# The Herbert–Jones–Thouless formula: decay length from the density of states

A wire with one orbital per site and coupling between neighbours has two basic spectral quantities. One is the number of levels below an energy $E$. The other is the rate at which a solution of the wave equation grows or decays along the wire. The Herbert–Jones–Thouless formula gives the second in terms of the first and the mean logarithm of the couplings. It is derived here from stated premises and then evaluated for a dimerised wire at mid-gap.

## 1. Premises and conventions

The sites are numbered by integers $n$. The amplitude $\psi_n$ obeys

$$t_n\psi_{n+1}+t_{n-1}\psi_{n-1}+\varepsilon_n\psi_n=z\,\psi_n. \tag{1}$$

Here $\varepsilon_n$ is the real site energy, $t_n$ is the real hopping between sites $n$ and $n+1$, and $z$ is the energy, which may be complex. The premises are:

- **Bounded parameters.** There are positive constants with $|\varepsilon_n|\le\varepsilon_{\max}$ and $\tau_{\min}\le|t_n|\le\tau_{\max}$.
- **Stationarity.** Averages over samples, written $\langle\cdots\rangle$, do not change when the chain is shifted by one site. A periodic chain meets this premise if all its shifts within one period get equal weight.

Inside logarithms, energies are divided by a fixed energy unit. Changing that unit adds the same constant to both terms of the final formula, so it cancels in their difference.

**Growth rate.** Equation (1) advances a pair of amplitudes by a transfer matrix:

$$\begin{pmatrix}\psi_{n+1}\\ \psi_n\end{pmatrix}=M_n\begin{pmatrix}\psi_n\\ \psi_{n-1}\end{pmatrix},\qquad M_n=\begin{pmatrix}(z-\varepsilon_n)/t_n&-t_{n-1}/t_n\\1&0\end{pmatrix}. \tag{2}$$

For $L$ sites let $T_L=M_L\cdots M_1$. With $\|\cdot\|$ the largest factor by which a matrix stretches a vector, the Lyapunov exponent per site is

$$\gamma(z)=\lim_{L\to\infty}\frac1L\langle\ln\|T_L(z)\|\rangle. \tag{3}$$

The limit exists. Since $\|AB\|\le\|A\|\|B\|$ and the statistics are stationary, $a_L=\langle\ln\|T_L\|\rangle$ satisfies $a_{L+K}\le a_L+a_K$. Fekete's lemma then gives convergence of $a_L/L$ to its infimum.

The limit is also non-negative. From (2), $\det M_n=t_{n-1}/t_n$, so $\det T_L=t_0/t_L$. A $2\times2$ matrix obeys $\|T\|^2\ge|\det T|$, hence

$$a_L\ge\tfrac12\langle\ln|t_0|-\ln|t_L|\rangle=0\quad\Rightarrow\quad\gamma(z)\ge0. \tag{4}$$

**Level count.** Let $H_L$ be the Hamiltonian of sites $1,\dots,L$ with open ends, and let $E_1,\dots,E_L$ be its eigenvalues. They lie in $[-B,B]$ with $B=\varepsilon_{\max}+2\tau_{\max}$, because $B$ bounds the sum of absolute values in each row of $H_L$.

The averaged level distribution has a limit, for the following reason. A diagonal element of $H_L^m$ at a site farther than $m$ from both ends equals that of the infinite chain, and its average is independent of the site. At most $2m$ sites are excluded, each contributing at most $B^m$ in magnitude. Therefore $\langle\mathrm{Tr}\,H_L^m\rangle/L$ converges for every power $m$. Polynomials approximate continuous functions uniformly on $[-B,B]$, so for every continuous $f$

$$\frac1L\Big\langle\sum_{\alpha=1}^L f(E_\alpha)\Big\rangle\longrightarrow\int f(E')\,dN(E'). \tag{5}$$

This defines the integrated density of states per site, $N(E)$. It rises from 0 to 1.

## 2. The transfer matrix in terms of determinants

Let $D_{i,j}$ be the determinant of $z-H$ restricted to sites $i,\dots,j$, with $D=1$ for an empty set of sites. Expansion along the last row gives

$$D_{1,n}=(z-\varepsilon_n)D_{1,n-1}-t_{n-1}^2D_{1,n-2}, \tag{6}$$

with $D_{1,-1}=0$. Write $P_n=t_1t_2\cdots t_n$ and $P_0=1$.

**Claim.** The solution with $\psi_0=0$, $\psi_1=1$ is $\psi_{n+1}=D_{1,n}/P_n$.

The claim holds for $n=0$, and for $n=1$ it reads $\psi_2=(z-\varepsilon_1)/t_1$, in agreement with (1). If it holds for the two preceding amplitudes, then for $n\ge2$

$$\psi_{n+1}=\frac1{t_n}\left[(z-\varepsilon_n)\frac{D_{1,n-1}}{P_{n-1}}-t_{n-1}\frac{D_{1,n-2}}{P_{n-2}}\right]
=\frac{(z-\varepsilon_n)D_{1,n-1}-t_{n-1}^2D_{1,n-2}}{P_n}=\frac{D_{1,n}}{P_n}.$$

The second equality uses $P_{n-1}=t_{n-1}P_{n-2}$, and the third uses (6). This proves the claim by induction.

The other starting condition, $\psi_0=1$ and $\psi_1=0$, gives $\psi_2=-t_0/t_1$. From there the same argument applies to the chain that begins at site 2. The two solutions form the columns of $T_L$, so for $L\ge2$

$$T_L=\begin{pmatrix}D_{1,L}/P_L&-t_0D_{2,L}/P_L\\ D_{1,L-1}/P_{L-1}&-t_0D_{2,L-1}/P_{L-1}\end{pmatrix}. \tag{7}$$

## 3. The formula away from the real axis

Take $z=E+i\eta$ with $\eta\ne0$. All eigenvalues of a finite chain are real, so no determinant in (7) vanishes.

By Cramer's rule, $D_{1,L-1}/D_{1,L}$ is the diagonal element of $(z-H_L)^{-1}$ at site $L$. In terms of normalised eigenvectors $\phi_\alpha$,

$$\left|\frac{D_{1,L-1}}{D_{1,L}}\right|=\left|\sum_\alpha\frac{|\phi_\alpha(L)|^2}{z-E_\alpha}\right|\le\frac1{|\eta|}, \tag{8}$$

because the weights sum to 1 and $|z-E_\alpha|\ge|\eta|$. The same bound holds for $D_{2,L}/D_{1,L}$, the diagonal element at site 1. Applying the bound twice gives $|D_{2,L-1}/D_{1,L}|\le1/\eta^2$.

Let $b=\tau_{\max}/|\eta|$. Relative to the upper left element of $T_L$, the off-diagonal elements in (7) are at most $b$ in magnitude, and the lower right element is at most $b^2$. A matrix norm lies between the magnitude of any one element and the sum of all the magnitudes, hence

$$\left|\frac{D_{1,L}}{P_L}\right|\le\|T_L\|\le(1+b)^2\left|\frac{D_{1,L}}{P_L}\right|. \tag{9}$$

After taking the logarithm and dividing by $L$, the two bounds differ by $2\ln(1+b)/L$, which tends to zero. The growth rate is therefore that of $D_{1,L}/P_L$ alone. Since $D_{1,L}=\prod_\alpha(z-E_\alpha)$,

$$\frac1L\left\langle\ln\left|\frac{D_{1,L}}{P_L}\right|\right\rangle=\frac1L\Big\langle\sum_\alpha\ln|z-E_\alpha|\Big\rangle-\langle\ln|t_n|\rangle. \tag{10}$$

For $\eta\ne0$ the function $\ln|z-E'|$ is continuous in $E'$ on $[-B,B]$, so (5) applies:

$$\gamma(z)=\int dN(E')\,\ln|z-E'|-\langle\ln|t_n|\rangle,\qquad \mathrm{Im}\,z\neq0. \tag{11}$$

## 4. The formula on the real axis

At real $E$ the logarithm can be singular at an eigenvalue, so (5) cannot be applied directly. The extension uses subharmonic functions. These are upper semicontinuous functions whose value at a point does not exceed their average over any disc centred there. The following properties are used:

1. If the elements of a matrix $A(z)$ are polynomials in $z$, then $\ln\|A(z)\|$ is subharmonic.
2. Sample averages of such functions, with uniform bounds on each bounded region, are subharmonic. So are limits of decreasing sequences of subharmonic functions, unless the limit is $-\infty$ throughout.
3. The value of a subharmonic function at a point is the limit of its disc averages as the radius shrinks to zero.

By properties 1 and 2, each $a_L(z)/L$ is subharmonic. The inequality $a_{2L}\le2a_L$ makes $a_L/L$ a decreasing sequence along $L=1,2,4,8,\dots$. Its limit $\gamma(z)$ is therefore subharmonic, with (4) excluding $-\infty$.

The right side of (11) is an average of the subharmonic functions $\ln|z-E'|$ minus a constant, so it is subharmonic too. The two sides agree off the real axis. A line has zero area, so their disc averages agree for every disc, and property 3 makes them equal on the line as well:

$$\boxed{\;\gamma(E)=\int dN(E')\,\ln|E-E'|-\langle\ln|t_n|\rangle\;} \tag{12}$$

This is the Herbert–Jones–Thouless formula. It holds at every real $E$ under the premises of Section 1.

A consequence follows from (4). If $N$ had a jump at $E$, the integral in (12) would be $-\infty$, contradicting $\gamma(E)\ge0$. Hence $N(E)$ is continuous.

## 5. One analytic function for both quantities

For $\mathrm{Im}\,z>0$ define

$$F(z)=\int dN(E')\,\ln(z-E')-\langle\ln|t_n|\rangle,\qquad 0<\arg(z-E')<\pi. \tag{13}$$

The integrand is analytic in the upper half-plane and $E'$ runs over a bounded interval, so $F$ is analytic there. Now let $z=E+i\eta$ with $\eta$ decreasing to zero.

- **Real part.** The function $\ln|E+i\eta-E'|$ decreases to $\ln|E-E'|$. By monotone convergence, $\mathrm{Re}\,F\to\gamma(E)$.
- **Imaginary part.** The argument of $E+i\eta-E'$ tends to 0 for $E'<E$ and to $\pi$ for $E'>E$. The point $E'=E$ has no weight because $N$ is continuous. Hence $\mathrm{Im}\,F\to\pi[1-N(E)]$.

Together,

$$F(E+i0)=\gamma(E)+i\pi-i\pi N(E). \tag{14}$$

So $\gamma$ and $-\pi N$ are, up to the constant $i\pi$, the real and imaginary parts of one function analytic in the upper half-plane. Complex conjugation gives the corresponding function in the lower half-plane, where the sign in front of $\pi N$ is positive.

## 6. The dimerised chain in its gap

Consider a chain of the polyacetylene type: one orbital per site, all site energies equal, and hoppings that alternate between $v>0$ and $w>0$, with $v\ne w$. The common site energy is set to zero. The two possible shifts of the pattern have equal weight, so

$$\langle\ln|t_n|\rangle=\tfrac12(\ln v+\ln w). \tag{15}$$

**Level distribution.** A cell holds two sites. With phase $k$ from one cell to the next, the Bloch Hamiltonian is

$$h(k)=\begin{pmatrix}0&v+we^{-ik}\\v+we^{ik}&0\end{pmatrix},$$

with eigenvalues $\pm\epsilon_k$, where

$$\epsilon_k^2=v^2+w^2+2vw\cos k. \tag{16}$$

The smallest value of $\epsilon_k$ is $|v-w|$, so there is a gap of width $2|v-w|$ centred at $E=0$. The phase $k$ is uniformly distributed over $(-\pi,\pi)$, and each band holds half a level per site. The integral in (12) becomes

$$\int dN(E')\ln|E-E'|=\frac12\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\ln|E^2-\epsilon_k^2|. \tag{17}$$

**The integral.** For $|E|<|v-w|$ define $q>0$ by

$$\cosh q=\frac{v^2+w^2-E^2}{2vw}. \tag{18}$$

The right side exceeds 1 because $v^2+w^2-E^2>2vw$ in the gap. Then

$$\epsilon_k^2-E^2=2vw(\cosh q+\cos k)=vw\,e^{q}\,\big|1+e^{-q}e^{ik}\big|^2. \tag{19}$$

The last factor contributes nothing to the average over $k$. Since $e^{-q}<1$, the series

$$\ln\big|1+e^{-q}e^{ik}\big|^2=2\sum_{m=1}^{\infty}\frac{(-1)^{m+1}}{m}e^{-mq}\cos(mk)$$

converges uniformly, and every term integrates to zero over a full period. The integral (17) therefore equals $\tfrac12[\ln(vw)+q]$. Subtracting (15) gives

$$\gamma(E)=\frac q2. \tag{20}$$

At mid-gap, (18) reads $\cosh q=\tfrac12(w/v+v/w)$, so $q=|\ln(w/v)|$ and

$$\gamma(0)=\frac12\left|\ln\frac wv\right|. \tag{21}$$

By (18), $q$ is largest at $E=0$, so the growth rate peaks at mid-gap.

**Check by direct recursion.** At $z=0$, with $t_n=v$ for odd $n$ and $t_n=w$ for even $n$, the transfer matrix over one cell is

$$M_2M_1=\begin{pmatrix}-v/w&0\\0&-w/v\end{pmatrix}. \tag{22}$$

One solution grows and the other decays, both by the factor $\max(v,w)/\min(v,w)$ in magnitude per two sites. This is (21).

**Why the complex energy was needed.** Take an open chain of even length $L$ that starts with the weaker hopping, $t_1=v<w$. At $z=0$, (6) reduces to $D_{1,L}=-t_{L-1}^2D_{1,L-2}$, so $|D_{1,L}|=v^L$. The mean of $\ln|E_\alpha|$ for this chain is then $\ln v$ at every even $L$, while the integral over $dN$ gives $\ln w$. Replacing the sum by the integral directly at $E=0$ would fail here. The upper left element in (22) shows the same thing: it decays, and the growth sits in the lower right element. The norm in (3) captures both.

## 7. Numerical illustration at mid-gap

The model system is a wire of dangling-bond orbitals on a semiconductor surface, treated as a dimerised chain of the kind in Section 6. The assumed hoppings are $v=$ 0.15 eV and $w=$ 0.25 eV, and the assumed mean site spacing is $a=$ 0.4 nm. The results below are those of this model.

The gap is $2|v-w|=$ 0.200 eV. With energies in units of 1 eV, the two terms of (12) at $E=0$ are

$$\int dN(E')\ln|E'|=\ln w=-1.3863,\qquad \langle\ln|t_n|\rangle=\tfrac12(\ln v+\ln w)=-1.6417.$$

Their difference is the growth rate per site:

$$\gamma(0)=0.2554.$$

The amplitude of the decaying solution falls by a factor $e$ over the length

$$\xi=\frac a{\gamma(0)}=1.57\ \text{nm}.$$

For a wire segment of 10 cells, with length 8.00 nm, (22) gives an amplitude ratio of $(v/w)^{10}=$ 0.00605 for the decaying solution. The corresponding ratio of $|\psi|^2$ is 3.66 × 10⁻⁵.

The level count supplies the imaginary part. The lower band is entirely below $E=0$ and the upper band entirely above, so $N(0)=1/2$, and (14) gives $F(i0)=\gamma(0)+i\pi/2$.

The growth rate per site $\gamma(E)$, from (18) and (20), is plotted against energy across the whole gap for $v=$ 0.15 eV and $w=$ 0.25 eV. It has its maximum of 0.255 at mid-gap, changes little around it, and drops ever more steeply to zero at the two band edges, $E=\pm$0.1 eV.

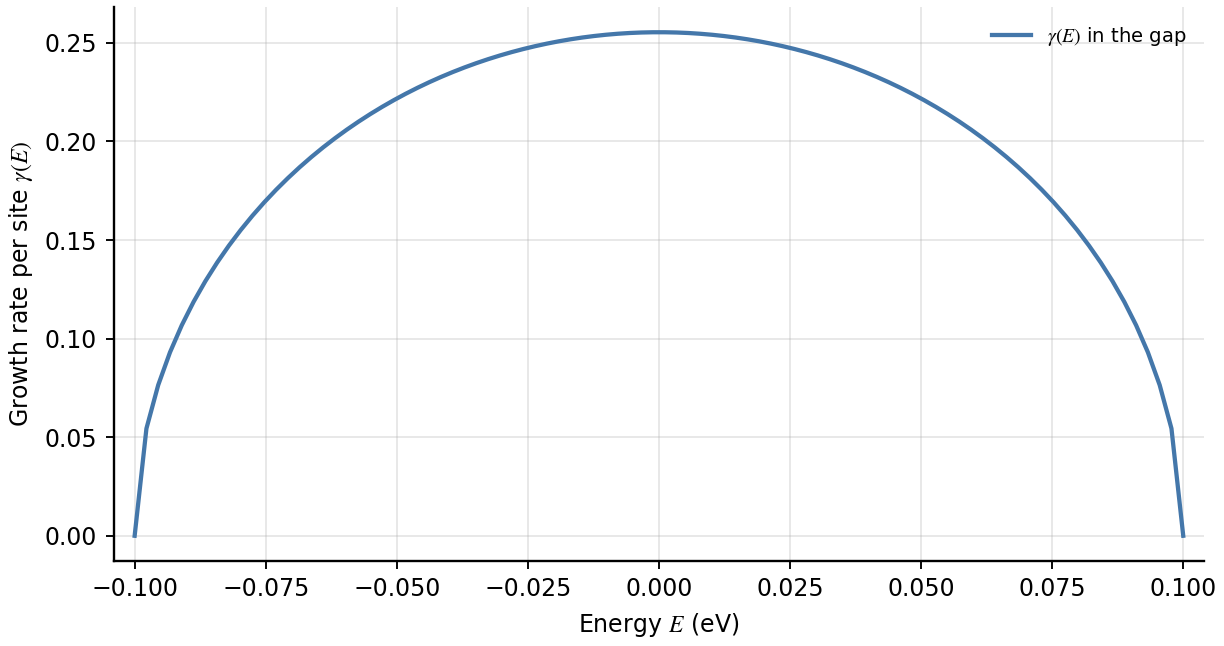

